# Where a soliton microcomb sheds its dispersive wave

**The line under comment.** A bright soliton circulates in a ring resonator whose integrated dispersion is $D_{\rm int}(m)=\tfrac12D_2m^2+\tfrac16D_3m^3$. With the detuning and the drift of the soliton set to zero in the resonance condition, it radiates resonantly at

$$m_*=-\frac{3D_2}{D_3},$$

where $D_{\rm int}$ returns to zero.

## Comment 1, on the symbols

The integer $m$ counts ring modes from the pumped one, $m=0$, and grows with frequency. The mode frequencies are

$$\omega_m=\omega_0+D_1m+D_{\rm int}(m),$$

with $D_2>0$ and $D_3\neq0$. All $\omega$ and $D_j$ are angular frequencies. Fields vary as $e^{-i\omega t}$, and mode $m$ has the angular pattern $e^{im\theta}$.

Two more quantities belong to the operating state. The detuning is $\delta=\omega_0-\omega_p$, with $\omega_p$ the pump frequency. The drift is $v=\omega_r-D_1$, with $\omega_r$ the angular repetition frequency of the soliton. A recoil of the soliton spectrum enters the resonance condition through $v$.

## Comment 2, on "radiates resonantly": first derivation, mode by mode

The Kerr polarisation of a pulse that circulates without changing shape is a rigid pattern in $\theta-\omega_rt$, multiplied by $e^{-i\omega_pt}$. Its component with angular pattern $e^{im\theta}$ therefore oscillates at

$$\Omega_m=\omega_p+m\omega_r .$$

These frequencies are equally spaced. The mode frequencies $\omega_m$ are not.

Let $a_m$ be the amplitude of mode $m\neq0$, $\kappa$ its energy decay rate, and $N_m$ the strength of the polarisation component, in units of $a_m$ times a rate. The mode is a driven, damped oscillator:

$$\dot a_m=-\left(i\omega_m+\frac{\kappa}{2}\right)a_m+iN_me^{-i\Omega_mt}.$$

Inserting $a_m=b_me^{-i\Omega_mt}$ gives

$$b_m=\frac{iN_m}{\kappa/2+i(\omega_m-\Omega_m)},\qquad \left|\frac{b_m}{N_m}\right|^2=\frac{1}{(\kappa/2)^2+(\omega_m-\Omega_m)^2}.$$

The response per unit drive is largest where the mismatch vanishes. From the definitions,

$$\omega_m-\Omega_m=D_{\rm int}(m)+\delta-vm .$$

With $\delta=0$ and $v=0$ the condition is

$$0=D_{\rm int}(m)=\frac{D_3}{6}\,m^2\left(m+\frac{3D_2}{D_3}\right).$$

The double root $m=0$ is the pumped mode, the centre of the comb. The remaining root is $m_*=-3D_2/D_3$. If it is not an integer, it marks a place between two modes, and the wave appears in modes beside it.

## Comment 3, on "the soliton radiates": second derivation, around the ring

This route follows the field in angle and finds the wave as the tail that third-order dispersion attaches to the pulse. It needs no mode-by-mode drive.

**The pulse.** In the frame $\varphi=\theta-D_1t$, with the factor $e^{-i\omega_pt}$ removed, the envelope $A(\varphi,t)$ without pump and loss obeys

$$\frac{\partial A}{\partial t}=-i\left[\delta-\frac{D_2}{2}\partial_\varphi^2+\frac{iD_3}{6}\partial_\varphi^3\right]A+ig|A|^2A .$$

The bracket follows from $m\to-i\partial_\varphi$, so that $m^2\to-\partial_\varphi^2$ and $m^3\to i\partial_\varphi^3$. The Kerr coefficient is $g>0$. For $D_3=0$ a stationary solution is

$$A_s=B\,\mathrm{sech}\frac{\varphi}{\varphi_s},\qquad \delta=\frac{D_2}{2\varphi_s^2},\qquad gB^2=\frac{D_2}{\varphi_s^2}.$$

**The wave.** Put $A=A_s+\psi$ with a stationary $\psi$. Subtract the equation for $A_s$, drop the Kerr terms that contain $\psi$, and drop $\delta\psi$. What remains is

$$-\frac{D_2}{2}\psi''+\frac{iD_3}{6}\psi'''=-\frac{iD_3}{6}A_s''' .$$

Multiply by $6/(iD_3)$ and abbreviate $q=-3D_2/D_3$:

$$\psi'''-iq\psi''=-A_s''' .$$

Integrate once. The constant of integration vanishes, because the integral of every other term around the closed ring is zero. Integrate again. The new constant vanishes if $\psi$ has no uniform part, that is, no component at $m=0$. Hence

$$\psi'-iq\psi=-A_s' .$$

**The tail.** For $\varphi_s\ll\pi$ the pulse is taken as zero outside a short arc around $\varphi=0$. There the equation is $\psi'=iq\psi$, so the field is a pure wave $e^{iq\varphi}$. Its angular wavenumber is $q=-3D_2/D_3$, the position claimed.

**The resonance.** Write $\psi=C_-e^{iq\varphi}$ before the pulse ($\varphi<0$) and $\psi=C_+e^{iq\varphi}$ after it ($\varphi>0$). Since $(\psi e^{-iq\varphi})'=-A_s'e^{-iq\varphi}$, integration across the pulse and one integration by parts give

$$C_+-C_-=-iq\tilde A,\qquad \tilde A=\int_{-\infty}^{\infty}A_se^{-iq\varphi}\,d\varphi=\pi B\varphi_s\,\mathrm{sech}\frac{\pi q\varphi_s}{2}.$$

The ring closes, so $\psi(\pi)=\psi(-\pi)$, which means $C_-=C_+e^{2\pi iq}$. Eliminating $C_-$ yields, for $\varphi$ running from just after the pulse round to just before its next passage,

$$\psi(\varphi)=\frac{q\tilde A}{2\sin\pi q}\,e^{iq(\varphi-\pi)} .$$

As $q$ approaches a nonzero integer, the denominator goes to zero while $q\tilde A$ does not. The tail then returns to the pulse with the phase with which it left, and the lossless amplitude diverges. The resonant mode is therefore $m=q=-3D_2/D_3$, in agreement with the first derivation.

## Comment 4, on what each route assumes

Both routes assume that the dispersion ends at third order, that the pulse is stationary, and that $\delta$ and $v$ may be dropped from the resonance condition.

| | First route | Second route |
|---|---|---|
| Pulse shape | any rigid pattern | sech, with width much smaller than the ring |
| Loss | included through $\kappa$ | zero |
| Source of the wave | $N_m$ treated as given | third-order dispersion acting on $A_s$ |
| Kerr action on the wave | no separate shift of $\omega_m$ | terms containing $\psi$ dropped |
| Detuning | zero in the mismatch | kept for the pulse, dropped for the wave |
| Sign of resonance | largest response per unit drive | divergence when the tail closes in phase |

The first route gives a finite response at resonance. The second gives the amplitude of the tail from the pulse parameters, within its linear premise.

## Comment 5, on the factor 3

Three different mode numbers follow from the same two coefficients.

- At $m=-D_2/D_3$ the second derivative $D_2+D_3m$ vanishes. The local dispersion changes sign here.
- At $m=-2D_2/D_3$ the first derivative $D_2m+\tfrac12D_3m^2$ vanishes. The local mode spacing equals $D_1$ again, so a wave packet here keeps pace with the pulse.
- At $m=-3D_2/D_3$ the function $D_{\rm int}$ itself vanishes. The wave here keeps its phase relative to the drive.

Keeping pace is not enough for resonance. At the second point the mismatch is

$$D_{\rm int}\left(-\frac{2D_2}{D_3}\right)=\frac{2D_2^3}{3D_3^2},$$

which is its maximum between the pump and $m_*$.

## Comment 6, on "set to zero"

Restore $\delta$ and $v$ and expand the mismatch about $m_*$. The slope there is

$$D_{\rm int}'(m_*)=D_2m_*+\frac{D_3m_*^2}{2}=-\frac{D_2m_*}{2}.$$

To first order in $\delta$ and $v$ the resonance moves by

$$\Delta m=\frac{2\delta}{D_2m_*}-\frac{2v}{D_2}.$$

A positive detuning pushes the wave away from the pump on either side, since the first term has the sign of $m_*$. A displacement $m_c$ of the soliton spectrum changes the local mode spacing by $D_2m_c$ to first order in $m_c$. If $v$ takes this value, the resonance moves by $-2m_c$, opposite to the displacement.

For the sech pulse, $\delta=D_2/(2\varphi_s^2)$. With $v=0$ the relative shift becomes

$$\frac{\Delta m}{m_*}=\frac{1}{(m_*\varphi_s)^2}.$$

Dropping the detuning thus requires $|m_*|\varphi_s\gg1$: the wave must lie many spectral widths $1/\varphi_s$ from the pump.

## Comment 7, on numbers for a ring

Take a model of a silicon nitride ring with a mode spacing $D_1/2\pi$ of 200 GHz, pumped at a vacuum wavelength of 1550 nm. The dispersion is assumed: $D_2/2\pi$ is 2 MHz and $D_3/2\pi$ is $-$35 kHz. An assumed linewidth $\kappa/2\pi$ of 100 MHz completes the model. The results below belong to this model.

The resonance lies at $m_*=$ 171.43. The nearest mode is number 171. With $\delta=v=0$, its comb line has the frequency $\omega_p/2\pi+mD_1/2\pi$, which is 227.6 THz, or a vacuum wavelength of 1317 nm.

The modes around $m_*$ share the resonance as follows. The last column is $|b_m/N_m|^2$ divided by its value at zero mismatch.

| Mode $m$ | $D_{\rm int}/2\pi$ in MHz | Relative response |
|---|---|---|
| 170 | 241 | 0.0413 |
| 171 | 73.1 | 0.319 |
| 172 | −98.6 | 0.205 |

The sign change of $D_{\rm int}$ brackets the root. With the slope from Comment 6, the response falls to one half at a distance $\kappa/(D_2|m_*|)$ from the root, here 0.292 of a mode spacing. This is less than half a spacing, so a root midway between two modes leaves both beyond their half-response points.

At the point of equal mode spacing, $m=-2D_2/D_3$, the mismatch divided by $2\pi$ is 4.35 GHz. It exceeds the linewidth, so keeping pace does not bring this point into resonance.

The integrated dispersion $D_{\rm int}/2\pi$, which is the mismatch for $\delta=v=0$, is plotted against the mode number $m$ with $D_2/2\pi$ held at 2 MHz and $D_3/2\pi$ at $-$35 kHz. The curve touches zero at the pump, changes its curvature at $-D_2/D_3$ and peaks at $-2D_2/D_3$. Only at $-3D_2/D_3$ does it cross zero, and there the wave is resonant.

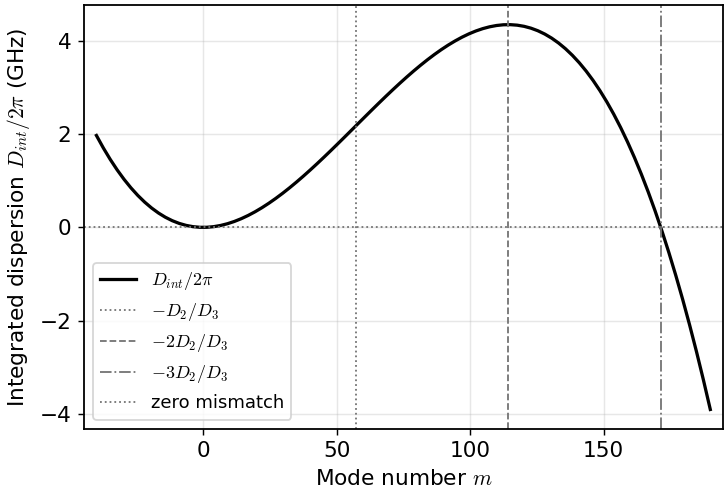

Reversing the sign of $D_3$ puts the wave at mode $-$171, with a vacuum wavelength of 1883 nm. The frequency offset from the pump has the same size on both sides, but the wavelength offset is larger on the long-wavelength side.

Finally, let the soliton amplitude vary in time as $\mathrm{sech}(t/\tau)$ with an assumed $\tau$ of 30 fs. Then $\varphi_s=D_1\tau=$ 0.0377, and the sech relation gives $\delta/2\pi=$ 704 MHz. The first-order formula moves the resonance outward by 4.10 modes. The cubic equation $D_{\rm int}(m)+\delta=0$, solved without expansion, gives 3.92 modes. For this pulse, with $v=0$, the formula $-3D_2/D_3$ locates the wave to within a few percent of its distance from the pump, while the choice of the individual mode depends on the detuning.